# Slater transition state and the errors of half and full core-hole potentials

## 1. Premises and conventions

The excitation moves one electron from a core spin orbital $c$ to an empty spin orbital $v$ of the same spin. The nuclei are fixed. The electrons are described by a Kohn–Sham energy functional with occupations $n_i$ between 0 and 1:

$$E=\sum_i n_i\langle\phi_i|t+v_{\rm ext}|\phi_i\rangle+E_{\rm Hxc}[\rho_\uparrow,\rho_\downarrow]+E_{\rm nn},\qquad \rho_\sigma=\sum_{i\in\sigma}n_i|\phi_i|^2 .$$

Here $t$ is the kinetic-energy operator, $v_{\rm ext}$ the potential of the nuclei, $E_{\rm Hxc}$ the sum of Hartree, exchange and correlation energies, and $E_{\rm nn}$ the repulsion of the nuclei. The orbitals are expanded in a fixed, finite basis of square-integrable functions, so that $v$ is a discrete level at every occupation used below.

Let $q$ be the charge removed from $c$ and $p$ the charge placed in $v$, both in units of the elementary charge:

$$n_c=1-q,\qquad n_v=p,\qquad 0\le q,p\le 1 .$$

All other occupations keep their ground-state values, while all orbitals relax self-consistently at each $(q,p)$. The resulting stationary energy is called $E(q,p)$. Three further premises are made:

1. The functional is differentiable with respect to the spin densities.
2. The levels $c$ and $v$ can be followed continuously, and the orbitals are differentiable functions of the occupations.
3. $E(q,p)$ has continuous partial derivatives up to fourth order on the unit square.

The excitation energy is defined as

$$\Delta E=E(1,1)-E(0,0).$$

It is the energy difference of two configurations of the functional, without projection onto a spin singlet. The error of any estimate $Q$ is counted as

$$\delta_Q=Q-\Delta E,$$

so that a positive error means an excitation energy that is too high.

## 2. From Janak's theorem to an integral

The effective Hamiltonian for spin $\sigma$ is

$$h_\sigma=t+v_{\rm ext}+\frac{\delta E_{\rm Hxc}}{\delta\rho_\sigma}.$$

The self-consistent orbitals satisfy $h_\sigma\phi_i=\varepsilon_i\phi_i$, projected on the basis, and are normalised. Differentiating $E$ with respect to one occupation $n_i$ gives an explicit term and a term from the relaxation of the orbitals:

$$\frac{\partial E}{\partial n_i}=\langle\phi_i|h_\sigma|\phi_i\rangle+\sum_j n_j\left[\left\langle\frac{\partial\phi_j}{\partial n_i}\right|h_{\sigma_j}\left|\phi_j\right\rangle+\left\langle\phi_j\right|h_{\sigma_j}\left|\frac{\partial\phi_j}{\partial n_i}\right\rangle\right].$$

The derivative of the density functional has been absorbed in $h$ by the chain rule. Since the basis is fixed, $\partial\phi_j/\partial n_i$ lies in its span, and the projected eigenvalue equation may be used in each bracket. The sum becomes

$$\sum_j n_j\varepsilon_j\frac{\partial}{\partial n_i}\langle\phi_j|\phi_j\rangle=0,$$

because the norm stays equal to one. This is Janak's theorem:

$$\frac{\partial E}{\partial n_i}=\varepsilon_i .$$

With $n_c=1-q$ and $n_v=p$ it reads

$$\frac{\partial E}{\partial q}=-\varepsilon_c(q,p),\qquad \frac{\partial E}{\partial p}=\varepsilon_v(q,p).$$

Along the neutral path $q=p=x$ the chain rule gives

$$\frac{d}{dx}E(x,x)=\varepsilon_v(x,x)-\varepsilon_c(x,x)\equiv g(x).$$

Integration from the ground state to the excited configuration yields

$$\boxed{\;\Delta E=\int_0^1 g(x)\,dx\;}$$

An eigenvalue difference taken at one occupation is therefore a one-point quadrature of this integral, and its error is a quadrature error. The derivative $g'$ is the second derivative of the energy along the path, and $g''$ is the third.

## 3. The two endpoints

The value $g(0)$ is the eigenvalue difference of the ground state. The value $g(1)$ is that of the configuration with a full core hole and a full electron in $v$. Integration by parts with the function $-(1-x)$ as the antiderivative of 1 gives

$$\Delta E=\Big[-(1-x)g(x)\Big]_0^1+\int_0^1(1-x)g'(x)\,dx=g(0)+\int_0^1(1-x)g'(x)\,dx .$$

With $x$ as the antiderivative of 1 it gives

$$\Delta E=\Big[x\,g(x)\Big]_0^1-\int_0^1x\,g'(x)\,dx=g(1)-\int_0^1x\,g'(x)\,dx .$$

Both weights, $1-x$ and $x$, are nonnegative and integrate to $1/2$. The mean value theorem for integrals then supplies points $\xi_0$ and $\xi_1$ in $[0,1]$ with

$$\boxed{\;\delta_{g(0)}=-\tfrac12 g'(\xi_0),\qquad \delta_{g(1)}=+\tfrac12 g'(\xi_1)\;}$$

If $g'$ keeps one sign on the path, the two errors have opposite signs. For $g'>0$ the ground-state difference is too low and the difference in the excited configuration is too high.

For quadratic $g$, the errors can be referred to the derivatives at the midpoint. The expansion about $x=1/2$ is

$$g(x)=g(\tfrac12)+g'(\tfrac12)(x-\tfrac12)+\tfrac12g''(x-\tfrac12)^2 .$$

At the two ends $(x-\tfrac12)^2=1/4$, and over the interval it integrates to $1/12$. Hence

$$g(0)=g(\tfrac12)-\tfrac12g'(\tfrac12)+\tfrac18g'',\qquad g(1)=g(\tfrac12)+\tfrac12g'(\tfrac12)+\tfrac18g'',$$

$$\Delta E=g(\tfrac12)+\tfrac1{24}g'' .$$

Subtraction gives

$$\delta_{g(0)}=-\tfrac12g'(\tfrac12)+\tfrac1{12}g'',\qquad \delta_{g(1)}=+\tfrac12g'(\tfrac12)+\tfrac1{12}g'' .$$

The average of the two endpoint values removes the slope and retains the error $g''/12$.

## 4. The Slater transition state

A one-point rule $w\,g(t)$ that integrates every linear function correctly must satisfy two conditions. The constant function requires $w=1$, and the function $x$ requires $wt=1/2$. The rule is therefore fixed as $g(1/2)$. This is Slater's transition state, with half an electron in $c$ and half an electron in $v$.

Its error for general $g$ follows from Taylor's theorem. For each $x$ there is a point $\xi(x)$ between $x$ and $1/2$ such that

$$g(x)-g(\tfrac12)-g'(\tfrac12)(x-\tfrac12)=\tfrac12g''(\xi(x))\,(x-\tfrac12)^2 .$$

Let $m$ and $M$ be the minimum and maximum of $g''$ on $[0,1]$. The right-hand side lies between $\tfrac12m(x-\tfrac12)^2$ and $\tfrac12M(x-\tfrac12)^2$. Integration removes the linear term on the left and leaves

$$\frac{m}{24}\le\Delta E-g(\tfrac12)\le\frac{M}{24}.$$

Since $g''$ is continuous, it takes every value between $m$ and $M$. There is thus a point $\eta$ in $[0,1]$ with

$$\boxed{\;\delta_{g(1/2)}=-\tfrac1{24}g''(\eta)\;}$$

The slope $g'$, which sets the endpoint errors, has dropped out. If $g$ is a cubic polynomial, $\eta=1/2$ may be taken, because the term in $(x-\tfrac12)^3$ is odd about the midpoint and integrates to zero.

## 5. The two-thirds rule

The ground-state value $g(0)$ can be combined with one further value $g(t)$ in the rule

$$R=w_0\,g(0)+w_1\,g(t).$$

Correct integration of $1$, $x$ and $x^2$ requires

$$w_0+w_1=1,\qquad w_1t=\tfrac12,\qquad w_1t^2=\tfrac13 .$$

Dividing the third condition by the second gives $t=2/3$. The second then gives $w_1=3/4$, and the first gives $w_0=1/4$:

$$\boxed{\;R=\tfrac14\left[g(0)+3g(\tfrac23)\right]\;}$$

By linearity, $R=\Delta E$ for every quadratic $g$, that is, for every energy that is cubic along the path.

The error for general $g$ is found by comparison with a quadratic polynomial. Let $P$ be the quadratic that matches $g$ at $0$ and matches both $g$ and $g'$ at $2/3$. It exists because the value and slope at $2/3$ fix two coefficients of its expansion about that point, and the value at $0$ fixes the third. Choose an $x$ different from $0$ and $2/3$, and define

$$F(s)=g(s)-P(s)-\lambda\,s\,(s-\tfrac23)^2,$$

with the constant $\lambda$ chosen so that $F(x)=0$. The function $F$ vanishes at the three distinct points $0$, $2/3$ and $x$. By Rolle's theorem, $F'$ vanishes at two points strictly between neighbouring zeros of $F$. It also vanishes at $2/3$, since the slopes of $g$ and $P$ agree there. Thus $F'$ has three distinct zeros, $F''$ has at least two, and $F'''$ has at least one, called $\xi$. As $P'''=0$ and the third derivative of $s(s-\tfrac23)^2$ is 6, it follows that $\lambda=g'''(\xi)/6$. Therefore

$$g(x)-P(x)=\tfrac16g'''(\xi(x))\;x\,(x-\tfrac23)^2 .$$

The factor $x(x-\tfrac23)^2$ is nonnegative on $[0,1]$, and its integral is

$$\int_0^1\left(x^3-\tfrac43x^2+\tfrac49x\right)dx=\tfrac14-\tfrac49+\tfrac29=\tfrac1{36}.$$

The rule integrates $P$ correctly and uses values that $P$ shares with $g$, so the integral of $P$ is $R$. Bounding $g'''$ by its minimum and maximum, as in Section 4, gives a point $\zeta$ in $[0,1]$ with

$$\boxed{\;\delta_R=-\tfrac1{216}g'''(\zeta)\;}$$

For quadratic $g$ the difference $R-g(\tfrac12)$ equals $g''/24$, so the two rules together yield the curvature.

## 6. Half and full core-hole potentials with an empty final level

A core-hole potential may also be generated with the level $v$ left empty. The system then carries the positive charge $q$, and the point $(q,0)$ lies off the neutral path. The eigenvalue difference at a general point is

$$G(q,p)=\varepsilon_v(q,p)-\varepsilon_c(q,p)=\frac{\partial E}{\partial p}+\frac{\partial E}{\partial q}.$$

In this notation $g(x)=G(x,x)$. The half core-hole potential gives $G(\tfrac12,0)$, and the full core-hole potential gives $G(1,0)$.

Let the energy be quadratic in both charges:

$$E(q,p)=E(0,0)+aq+bp+\tfrac12Aq^2+Bqp+\tfrac12Cp^2 .$$

Janak's theorem identifies the coefficients as

$$a=-\varepsilon_c(0,0),\qquad b=\varepsilon_v(0,0),$$

$$A=-\frac{\partial\varepsilon_c}{\partial q},\qquad B=\frac{\partial\varepsilon_v}{\partial q}=-\frac{\partial\varepsilon_c}{\partial p},\qquad C=\frac{\partial\varepsilon_v}{\partial p}.$$

The two forms of $B$ agree because mixed derivatives commute. Inserting $q=p=1$ gives the excitation energy, and differentiation gives the eigenvalue difference:

$$\Delta E=a+b+\tfrac12(A+2B+C),$$

$$G(q,p)=a+b+(A+B)q+(B+C)p .$$

At $(\tfrac12,\tfrac12)$ the second expression equals the first, in agreement with Section 4. At the two points with $v$ empty, subtraction gives

$$\boxed{\;\delta_{\rm half}=-\tfrac12(B+C),\qquad \delta_{\rm full}=\tfrac12(A-C)\;}$$

The origin of these errors is seen by splitting the excitation into core ionisation and attachment to the ion. The ionisation energy is

$$I=E(1,0)-E(0,0)=a+\tfrac12A=-\varepsilon_c(\tfrac12,0).$$

The attachment step contributes

$$E(1,1)-E(1,0)=b+B+\tfrac12C=\varepsilon_v(1,\tfrac12).$$

Thus $\Delta E=I+\varepsilon_v(1,\tfrac12)$. The half core-hole potential gives the correct $I$ but takes $\varepsilon_v$ at $(\tfrac12,0)$: half a hole is missing, which contributes $-B/2$, and half an electron is missing, which contributes $-C/2$. The full core-hole potential takes $\varepsilon_v$ with the correct hole but without the half electron, which contributes $-C/2$. Its core level is that of the fully ionised core, which adds $A/2$.

For two final levels $v$ and $w$, the coefficient $A$ is common, as it is defined with both levels empty. In the full core-hole potential the error of their separation is therefore $-\tfrac12(C_v-C_w)$. In the half core-hole potential it is $-\tfrac12(B_v+C_v-B_w-C_w)$. For a level with $B=C=0$, the half core-hole potential has no error within the quadratic energy, whereas the full one errs by $A/2$.

## 7. Connection with the exciton binding energy

The energy for creating the hole and the electron in separate systems is the sum of $E(1,0)-E(0,0)$ and $E(0,1)-E(0,0)$. The binding energy of the core exciton is this sum minus $\Delta E$:

$$E_b=E(1,0)+E(0,1)-E(0,0)-E(1,1).$$

Integrating the mixed derivative over the unit square reproduces the same four corner values with the opposite sign. Consequently

$$E_b=-\int_0^1\!\!\int_0^1\frac{\partial^2E}{\partial q\,\partial p}\,dq\,dp=-\int_0^1\!\!\int_0^1\frac{\partial\varepsilon_v}{\partial q}\,dq\,dp .$$

For the quadratic energy this is $E_b=-B$, and the half core-hole error becomes

$$\delta_{\rm half}=\tfrac12(E_b-C).$$

The estimate is too high when the exciton binding exceeds the energy $C$ by which the level rises per added electron. The Slater transition state contains half of each charge and is free of this error.

## 8. Numerical illustration: O 1s to 4a$_1$ in gas-phase H$_2$O

Let $c$ be the oxygen 1s spin orbital and $v$ the 4a$_1$ spin orbital of an isolated H$_2$O molecule. The energy surface is a model with assumed coefficients, and its results belong to that model. Third- and fourth-order terms in the core charge are added so that the curvature errors can be followed:

$$E(q,p)=aq+bp+\tfrac12Aq^2+Bqp+\tfrac12Cp^2+\tfrac16Dq^3+\tfrac1{24}Kq^4 .$$

The energy origin is $E(0,0)=0$. The coefficients $A$, $B$ and $C$ now denote second derivatives at $(0,0)$. All seven coefficients are assumed:

| Coefficient | Meaning | Assumed value (eV) |
|---|---|---|
| $a$ | $-\varepsilon_c(0,0)$ | 510 |
| $b$ | $\varepsilon_v(0,0)$ | −1 |
| $A$ | $\partial^2E/\partial q^2$ | 65 |
| $B$ | $\partial^2E/\partial q\,\partial p$ | −8 |
| $C$ | $\partial^2E/\partial p^2$ | 6 |
| $D$ | $\partial^3E/\partial q^3$ at $(0,0)$ | −12 |
| $K$ | $\partial^4E/\partial q^4$ | 6 |

Differentiating and setting $q=p=x$ gives

$$g(x)=a+b+(A+2B+C)x+\tfrac12Dx^2+\tfrac16Kx^3 .$$

Its integral is

$$\Delta E=a+b+\tfrac12(A+2B+C)+\tfrac16D+\tfrac1{24}K ,$$

which evaluates to 534.750 eV. The estimates and their errors are as follows.

| Estimate | Charges $(q,p)$ | Value (eV) | Error $\delta$ (eV) |
|---|---|---|---|
| Ground state, $g(0)$ | $(0,0)$ | 509.000 | -25.750 |
| Full hole and electron, $g(1)$ | $(1,1)$ | 559.000 | 24.250 |
| Slater transition state, $g(\tfrac12)$ | $(\tfrac12,\tfrac12)$ | 535.125 | 0.375 |
| Two-thirds rule, $R$ | $(0,0)$ and $(\tfrac23,\tfrac23)$ | 534.722 | -0.028 |
| Half core hole, $v$ empty | $(\tfrac12,0)$ | 536.125 | 1.375 |
| Full core hole, $v$ empty | $(1,0)$ | 561.000 | 26.250 |

The endpoint errors have opposite signs, as $g'>0$ on the whole path. Half the midpoint slope, $g'(\tfrac12)/2$, is 24.875 eV. The midpoint curvature is $g''(\tfrac12)=D+K/2$, and $-g''(\tfrac12)/24$ gives 0.375 eV, which is the error of the Slater transition state for this cubic $g$. The third derivative is $g'''=K$, and $-K/216$ gives -0.028 eV, which is the error of the two-thirds rule.

The integration of $g(x)$ along the neutral path, which gives $\Delta E$ in Section 2, is illustrated by plotting $g(x)$ together with its mean value $\Delta E$, with all seven coefficients held at their assumed values. The curve starts well below $\Delta E$ at $x=0$, ends well above it at $x=1$, and crosses it close to $x=\tfrac12$, where the Slater transition state is evaluated.

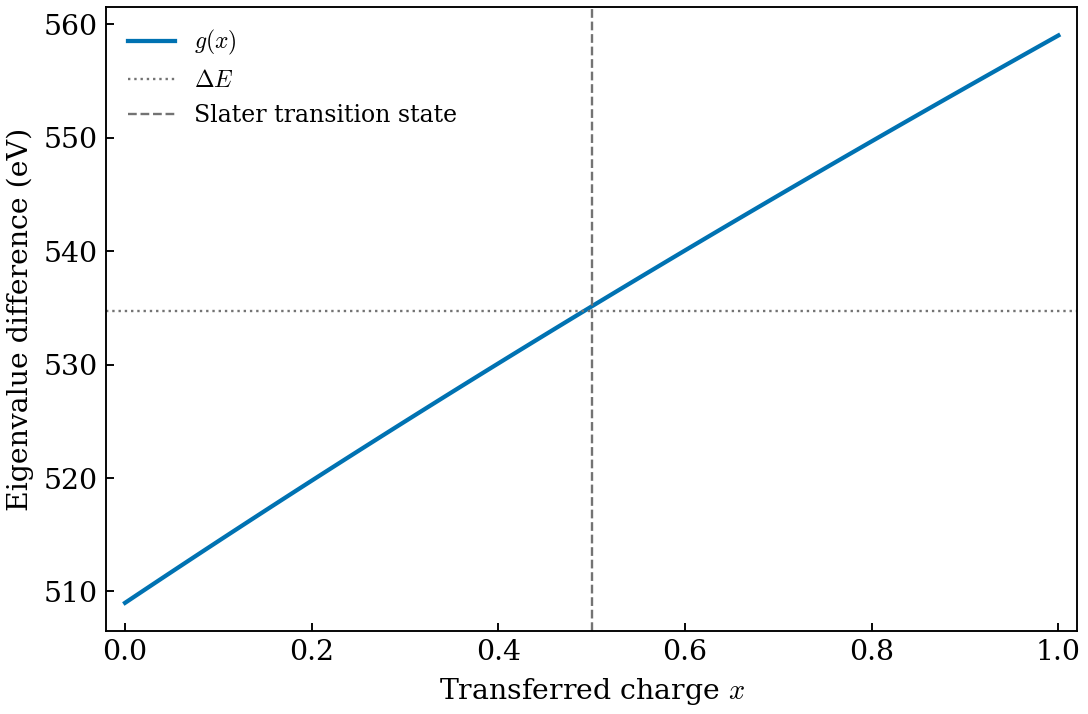

With $v$ empty, the added terms change the errors of Section 6 to

$$\delta_{\rm half}=-\tfrac12(B+C)-\tfrac1{24}D-\tfrac1{48}K,\qquad \delta_{\rm full}=\tfrac12(A-C)+\tfrac13D+\tfrac18K .$$

The quadratic parts alone are 1.000 eV and 29.500 eV, and the complete expressions reproduce the last two rows of the table. The exciton binding energy of the model is $E_b=-B$, or 8.000 eV. It exceeds $C$, so the half core-hole potential with 4a$_1$ empty places the transition too high. Among the six estimates, the two-thirds rule has the smallest error in magnitude, followed by the Slater transition state.